# The eluent-strength law of ion chromatography

An ion-exchange column retains an analyte ion because that ion competes with the eluent ions for a fixed amount of opposite charge. Seven problems turn this competition into a law for the retention time and apply it to sulphate from a cleanroom air extract, eluted with hydroxide.

## Notation and premises

The analyte is an anion $\mathrm{A}^{x-}$ and the eluent ion is an anion $\mathrm{E}^{y-}$. The charge magnitudes $x$ and $y$ are positive integers, and $\nu=x/y$. For a cation exchanger, the signs of all charges and potentials are reversed and the retention formulas are the same.

A column of length $L$ holds a volume $V_m$ of mobile solution and a volume $V_s$ of exchanger. Their ratio is the phase ratio $\phi=V_s/V_m$. A concentration $c$ is an amount per volume of solution, and $q$ is an amount per volume of exchanger. The capacity $Q$ is the amount of fixed positive unit charges per volume of exchanger. The eluent is supplied with concentration $c_0$ of E at the volume flow rate $\dot V$.

The premises are:

1. The column is uniform, and temperature and flow are constant. The solution moves as a plug without axial dispersion, and the two phases are in equilibrium at each position.
2. Both phases are ideal, with activity coefficients equal to 1.
3. The capacity and volume of the exchanger are fixed, mobile cations are excluded from it, and each phase is electrically neutral.
4. The mobile anions are A and E. They keep their charges, with no protonation or complex formation.
5. The column is initially equilibrated with eluent. The sample has the same normality, meaning the same total concentration of anion charge, as the eluent.

## Problem 1. From distribution to retention time

Suppose that $q_A$ is a function of $c_A$. Find the time that a given concentration level needs to cross the column. Then treat the case in which the distribution ratio $D_A=q_A/c_A$ is constant.

**Solution.** Let $z$ be the distance from the inlet. A slice of thickness $dz$ contains the amount $(V_m/L)(c_A+\phi q_A)\,dz$ of analyte, and the flow carries $\dot V c_A$ per unit time through a cross-section. Conservation of analyte gives

$$\frac{\partial}{\partial t}(c_A+\phi q_A)+u\,\frac{\partial c_A}{\partial z}=0, \tag{1}$$

where $u=L/t_0$ is the speed of the solution and $t_0=V_m/\dot V$ is the hold-up time.

By the chain rule, the first term equals $(1+\phi\,dq_A/dc_A)\,\partial c_A/\partial t$. The concentration is therefore constant for an observer who moves at the speed $u/(1+\phi\,dq_A/dc_A)$. A level $c_A$ crosses the column in the time

$$t=t_0(1+k_{\mathrm{loc}}),\qquad k_{\mathrm{loc}}=\phi\,\frac{dq_A}{dc_A}. \tag{2}$$

If $D_A$ is constant, all levels share one value $k=\phi D_A$. An inlet pulse $g(t)$ then travels without change of shape, as $c_A=g\big(t-(1+k)z/u\big)$. With the retention time $t_R$ measured from the centre of the injected pulse to the centre of the eluted pulse,

$$k=\frac{t_R-t_0}{t_0}=\phi D_A. \tag{3}$$

This is the retention factor. It can be read from a chromatogram, and it equals the amount of analyte in the exchanger divided by the amount in solution within any slice of the band.

## Problem 2. The exchange equilibrium

Find the relation between the distribution ratios of analyte and eluent ion.

**Solution.** Let $\psi_m$ and $\psi_s$ be the electric potentials of solution and exchanger. Their difference $\Delta\psi=\psi_s-\psi_m$ is the Donnan potential. At equilibrium the electrochemical potential of A is the same in both phases. For ideal phases this reads

$$\mu_{A,m}^\circ+RT\ln\frac{c_A}{c^\circ}-xF\psi_m=\mu_{A,s}^\circ+RT\ln\frac{q_A}{c^\circ}-xF\psi_s .$$

Here $R$ is the gas constant, $T$ the temperature, $F$ the Faraday constant and $c^\circ$ = 1 mol/L the standard concentration in both phases. The standard chemical potentials $\mu^\circ$ enter through the constant $\kappa_A=\exp[(\mu_{A,m}^\circ-\mu_{A,s}^\circ)/RT]$. Solving for $q_A/c_A$, and treating E in the same way, gives

$$\frac{q_A}{c_A}=\kappa_A\,e^{xF\Delta\psi/RT},\qquad \frac{q_E}{c_E}=\kappa_E\,e^{yF\Delta\psi/RT}. \tag{4}$$

Both ions feel the same potential. Raise the first equation to the power $y$ and the second to the power $x$. Each then contains $e^{xyF\Delta\psi/RT}$, which cancels in the quotient:

$$\left(\frac{q_A}{c_A}\right)^{y}\left(\frac{c_E}{q_E}\right)^{x}=\frac{\kappa_A^{\,y}}{\kappa_E^{\,x}}\equiv K. \tag{5}$$

This is the law of mass action for the exchange

$$y\,\mathrm{A}^{x-}_{(m)}+x\,\mathrm{E}^{y-}_{(s)}\rightleftharpoons y\,\mathrm{A}^{x-}_{(s)}+x\,\mathrm{E}^{y-}_{(m)},$$

which moves the same charge in each direction. The selectivity constant $K$ is dimensionless. By convention it refers here to the reaction with coefficients $y$ and $x$, even when these have a common factor.

## Problem 3. Fixed capacity and the trace limit

Use electroneutrality to eliminate the eluent ion from equation (5). Find $k$ as a function of $c_0$ in the limit of vanishing analyte concentration.

**Solution.** Neutrality of the exchanger and the definition of the normality $C$ give

$$xq_A+yq_E=Q,\qquad xc_A+yc_E=C. \tag{6}$$

The ion E obeys a balance of the same form as equation (1). Multiply the balance for A by $x$ and that for E by $y$, and add them. Since $Q$ is constant, the sum is

$$\frac{\partial C}{\partial t}+u\,\frac{\partial C}{\partial z}=0 .$$

By premise 5 the initial and inlet values of $C$ are both $yc_0$. Hence $C=yc_0$ throughout the column, including the inside of the analyte band.

Define the fractions of the charge that the analyte carries in the exchanger and in the solution:

$$\theta=\frac{xq_A}{Q},\qquad \xi=\frac{xc_A}{C}.$$

Equation (6) becomes $q_E=Q(1-\theta)/y$ and $c_E=C(1-\xi)/y$. Inserting these in equation (5) and taking the $y$-th root gives

$$D_A=K^{1/y}\left(\frac{Q}{C}\right)^{\nu}\left(\frac{1-\theta}{1-\xi}\right)^{\nu}. \tag{7}$$

Now let $c_A\to0$, so that $\xi\to0$. Because $1-\theta\le1$, the ratio $D_A$ stays bounded, so $q_A=D_Ac_A$ and $\theta$ also tend to zero. The last factor tends to 1, and $D_A$ becomes independent of the analyte concentration. Equation (3) then gives the **eluent-strength law**:

$$\boxed{\,k=\phi\,K^{1/y}\left(\frac{Q}{y\,c_0}\right)^{x/y}\propto c_0^{-x/y}\,} \tag{8}$$

In logarithmic form,

$$\log_{10}k=\log_{10}\!\left[\phi K^{1/y}\left(\frac{Q}{y\,c^\circ}\right)^{x/y}\right]-\frac{x}{y}\,\log_{10}\frac{c_0}{c^\circ}. \tag{9}$$

A log-log plot of $k$ against $c_0$ is a straight line of slope $-x/y$. Selectivity, capacity and phase ratio set the height of the line, and the two charges set its slope.

| $x$ | $y$ | Slope | Factor on $k$ when $c_0$ is doubled |
|---|---|---|---|
| 1 | 1 | −1 | 1/2 |
| 2 | 1 | −2 | 1/4 |
| 3 | 1 | −3 | 1/8 |
| 1 | 2 | −1/2 | $1/\sqrt2$ |
| 2 | 2 | −1 | 1/2 |

The Donnan potential shows where the exponent comes from. In the trace limit $q_E$ is pinned at $Q/y$, so equation (4) for E requires

$$\Delta\psi=\frac{RT}{yF}\ln\frac{Q}{y\,\kappa_E\,c_0}.$$

A tenfold increase of $c_0$ lowers $\Delta\psi$ by $(RT/yF)\ln10$, which is 59.1 mV for $y=1$ at 298 K. The analyte responds to this change with its own charge $x$, so by equation (4) its distribution ratio falls by the factor $10^{x/y}$.

## Problem 4. How dilute is a trace?

Find how $k_{\mathrm{loc}}$ departs from the trace value $k$ at finite analyte concentration. Give a first-order condition for the relative departure to stay below a tolerance $\varepsilon$.

**Solution.** The definitions of the charge fractions give $\theta/\xi=D_AC/Q$. Equation (7) can therefore be written as the isotherm

$$\frac{\theta}{(1-\theta)^{\nu}}=S\,\frac{\xi}{(1-\xi)^{\nu}},\qquad S=K^{1/y}\left(\frac{Q}{C}\right)^{\nu-1}. \tag{10}$$

The left side rises monotonically from zero to infinity as $\theta$ goes from 0 to 1. Each $\xi$ thus fixes one $\theta$, which justifies the supposition of Problem 1. At small $\xi$ the isotherm is $\theta\approx S\xi$.

Equation (2) gives $k_{\mathrm{loc}}=\phi(Q/C)\,d\theta/d\xi$, and equation (8) gives $k=\phi(Q/C)S$. Their ratio is $S^{-1}d\theta/d\xi$. Taking the logarithm of equation (10) and differentiating,

$$\frac{1+(\nu-1)\theta}{\theta(1-\theta)}\,d\theta=\frac{1+(\nu-1)\xi}{\xi(1-\xi)}\,d\xi .$$

Solve for $d\theta/d\xi$ and use equation (10) to replace $\theta/\xi$:

$$\frac{k_{\mathrm{loc}}}{k}=\left(\frac{1-\theta}{1-\xi}\right)^{\nu+1}\frac{1+(\nu-1)\xi}{1+(\nu-1)\theta}. \tag{11}$$

To first order in $\xi$, with $\theta=S\xi$, the first factor contributes $-(\nu+1)(S-1)\xi$ and the second contributes $-(\nu-1)(S-1)\xi$. Together,

$$\frac{k_{\mathrm{loc}}}{k}\approx1-2\nu(S-1)\,\xi . \tag{12}$$

For $S>1$ the higher levels travel faster and catch up with the lower ones, so the front of the band steepens into a step. A step from zero to $c_A$ that moves at speed $v$ conserves analyte if $v(c_A+\phi q_A)=uc_A$. Its retention factor is therefore $\phi D_A$. By equation (7) this is $k[1-\nu(S-1)\xi]$ to first order, a shift half as large as that in equation (12).

Levels are carried along unchanged or merge into the step, so none exceeds the injected level $\xi_{\mathrm{in}}$. To first order, the whole band keeps within the tolerance if

$$\delta\equiv2\nu\,|S-1|\,\xi_{\mathrm{in}}\le\varepsilon . \tag{13}$$

For $\nu=2$ the isotherm is a quadratic equation in $\theta$. Its root between 0 and 1 is

$$\theta=\frac{2w}{1+2w+\sqrt{1+4w}},\qquad w=\frac{S\xi}{(1-\xi)^2}. \tag{14}$$

With this root, equation (11) can be evaluated without expansion.

## Problem 5. Reading the charge from two runs

A model column has the assumed parameters $V_m$ = 2 mL, $V_s$ = 1 mL and $Q$ = 100 mmol/L. It runs at 1 mL/min with hydroxide eluent, so $y=1$. Made-up readings for a trace anion are $t_R$ = 37.6 min at $c_0$ = 15 mmol/L and $t_R$ = 10.9 min at $c_0$ = 30 mmol/L.

Find the charge of the anion and its selectivity constant. What slope results if $t_R$ is plotted in place of $k$?

**Solution.** The hold-up time is $t_0$ = 2 min and the phase ratio is $\phi$ = 0.50. Equation (3) converts the readings to $k_1$ = 17.8 and $k_2$ = 4.45. The slope between the two points is

$$\frac{\log_{10}(k_2/k_1)}{\log_{10}(c_{0,2}/c_{0,1})},$$

which evaluates to −2. By equation (9) the slope is $-x/y$, and $y=1$ gives $x=2$.

For these charges, equation (8) rearranges to

$$K=\frac{k}{\phi}\left(\frac{c_0}{Q}\right)^2 .$$

The first run gives $K$ = 0.801 and the second gives 0.801.

For the retention time, equation (8) implies $dk/d\ln c_0=-\nu k$. With $t_R=t_0(1+k)$,

$$\frac{dt_R}{d\ln c_0}=-\nu k\,t_0,\qquad \frac{d\ln t_R}{d\ln c_0}=-\nu\,\frac{k}{1+k}. \tag{15}$$

The log-log plot of $t_R$ is curved, and its slope is smaller in magnitude than $\nu$. Between the two readings that slope is −1.79. The hold-up time must therefore be subtracted before the slope is read as a ratio of charges.

## Problem 6. Two analytes of different charge

The sample also contains a singly charged trace anion B, with an assumed selectivity constant $K_B$ = 3 against hydroxide. How does the separation of B from the doubly charged anion A of Problem 5 depend on the eluent concentration?

**Solution.** Extend premise 4 to include B. This adds one term to each sum in equation (6), and these terms vanish in the trace limit. Each analyte obeys its own equation (5) with the eluent ion, so each follows equation (8) independently. For general charges $x_A$ and $x_B$,

$$\frac{k_A}{k_B}\propto c_0^{-(x_A-x_B)/y}.$$

For trace ions of equal charge, the ratio of retention factors is independent of the eluent concentration. For unequal charges, the two lines on the log-log plot have different slopes and cross once.

In the present case $k_A=\phi K_A(Q/c_0)^2$ and $k_B=\phi K_BQ/c_0$, where $K_A$ is the constant found in Problem 5. Hence

$$\frac{k_A}{k_B}=\frac{c^*}{c_0},\qquad c^*=\frac{K_A}{K_B}\,Q . \tag{16}$$

For the model column $c^*$ = 26.7 mmol/L. Below this concentration the doubly charged ion elutes after B. At $c^*$ the two coincide, and above it the doubly charged ion elutes first.

## Problem 7. Sulphate from a cleanroom air extract

Cleanroom air contains 0.5 µg/m³ of sulphate, $\mathrm{SO_4^{2-}}$, whose ion mass is 96.06 amu. Assume that all the sulphate in 1 m³ of air is collected in water. The extract is made up with alkali hydroxide to 10 mL and to the normality of the eluent, and a short pulse of it is injected.

Use the model column, and let the doubly charged anion of Problem 5 represent sulphate. Besides sulphate and hydroxide, the model extract contains the ion B in the trace limit. The numerical results belong to this model.

(a) Find the hydroxide concentrations for which sulphate elutes within 30 min and after B, with $k_A/k_B$ at least 1.25.

(b) Find the retention at 20 mmol/L, and compare it with that at 10 and 40 mmol/L.

(c) At 20 mmol/L, check the trace condition for a tolerance $\varepsilon$ of 1 %. Find the airborne concentration at which this tolerance is reached.

(d) How closely must the hydroxide concentration be held to keep the sulphate peak within ±0.1 min?

**Solution.** (a) With $x=2$ and $y=1$, the law reads

$$k_A=\phi K_A\left(\frac{Q}{[\mathrm{OH^-}]}\right)^2,\qquad [\mathrm{OH^-}]=c_0 . \tag{17}$$

The time limit $t_{\max}$ requires $k_A\le t_{\max}/t_0-1$, which is a lower bound on $c_0$. By equation (16), the required ratio $r$ of retention factors sets an upper bound:

$$Q\sqrt{\frac{\phi K_A}{t_{\max}/t_0-1}}\;\le\;c_0\;\le\;\frac{c^*}{r}.$$

The window extends from 16.9 to 21.4 mmol/L, and it contains the setting of 20 mmol/L.

(b) Equations (3), (16) and (17) give:

| Hydroxide (mmol/L) | $k$, sulphate | $t_R$, sulphate (min) | $k$, B | $t_R$, B (min) |
|---|---|---|---|---|
| 10 | 40.0 | 82.1 | 15 | 32 |
| 20 | 10.0 | 22.0 | 7.50 | 17 |
| 40 | 2.50 | 7.01 | 3.75 | 9.50 |

Each doubling of the hydroxide concentration divides the retention factor of sulphate by 4 and that of B by 2. The last row lies above $c^*$, so there sulphate elutes before B.

The hydroxide concentration $c_0$ is varied in the log-log plot of the two retention factors, with $Q$ = 100 mmol/L, $\phi$ = 0.50, $K_A$ = 0.801 and $K_B$ = 3 held fixed. The lines of sulphate and B have slopes −2 and −1 and cross at $c^*$ = 26.7 mmol/L. The vertical lines enclose the window of part (a), from 16.9 mmol/L, where sulphate meets the horizontal line for the time limit of 30 min, to 21.4 mmol/L, where $k_A/k_B$ has fallen to 1.25.

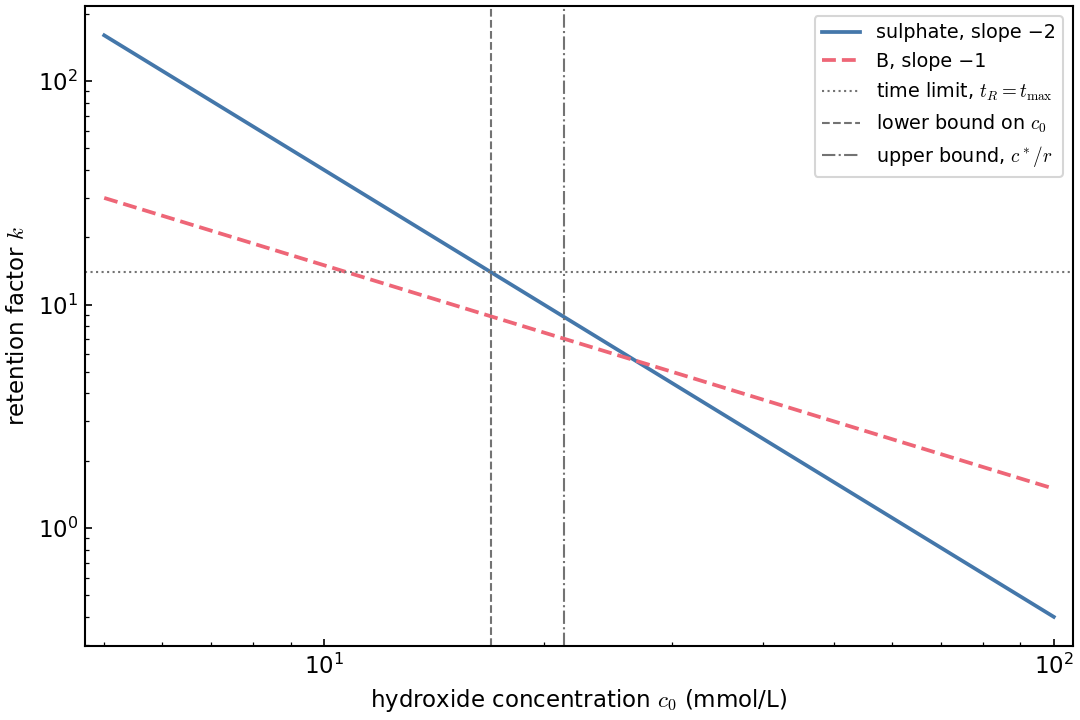

(c) Let $\rho$ be the airborne mass concentration, $V_{\mathrm{air}}$ the air volume, $V_{\mathrm{ex}}$ the extract volume, $m$ the ion mass and $N_{\mathrm A}$ the Avogadro constant. The injected concentration is

$$c_{\mathrm{in}}=\frac{\rho\,V_{\mathrm{air}}}{m\,N_{\mathrm A}V_{\mathrm{ex}}},$$

which is 0.521 µmol/L. Its charge fraction is $\xi_{\mathrm{in}}=2c_{\mathrm{in}}/c_0$ = 5.21 × 10⁻⁵, and equation (10) gives $S=K_AQ/c_0$ = 4.00.

With $\nu=2$, equation (13) gives $\delta=4(S-1)\xi_{\mathrm{in}}$ = 0.0626 %, which is below the tolerance. The corresponding advance of the highest level is $t_0k_A\delta$ = 0.752 s, on a retention time of 22.0 min.

Since $\delta$ is proportional to $\rho$ for this sampling procedure, the tolerance is reached at $\rho\,\varepsilon/\delta$ = 7.99 µg/m³. At that loading the unexpanded equations (11) and (14) give a shift of 0.989 %, so the first-order limit meets the tolerance.

(d) For a small change $\Delta c_0$, equation (15) gives $\Delta t_R\approx-2k_At_0\,\Delta c_0/c_0$. The allowed relative change is therefore

$$\frac{|\Delta c_0|}{c_0}\le\frac{|\Delta t_R|_{\max}}{2k_At_0},$$

which is 0.250 %, or 0.050 mmol/L at the chosen setting.

Under premises 1 to 5 and in the trace limit, sulphate eluted with hydroxide thus follows $k\propto[\mathrm{OH^-}]^{-2}$, a line of slope −2 on the log-log plot. On the model column, 20 mmol/L of hydroxide places it at 22.0 min, behind B, and the air extract meets the trace condition.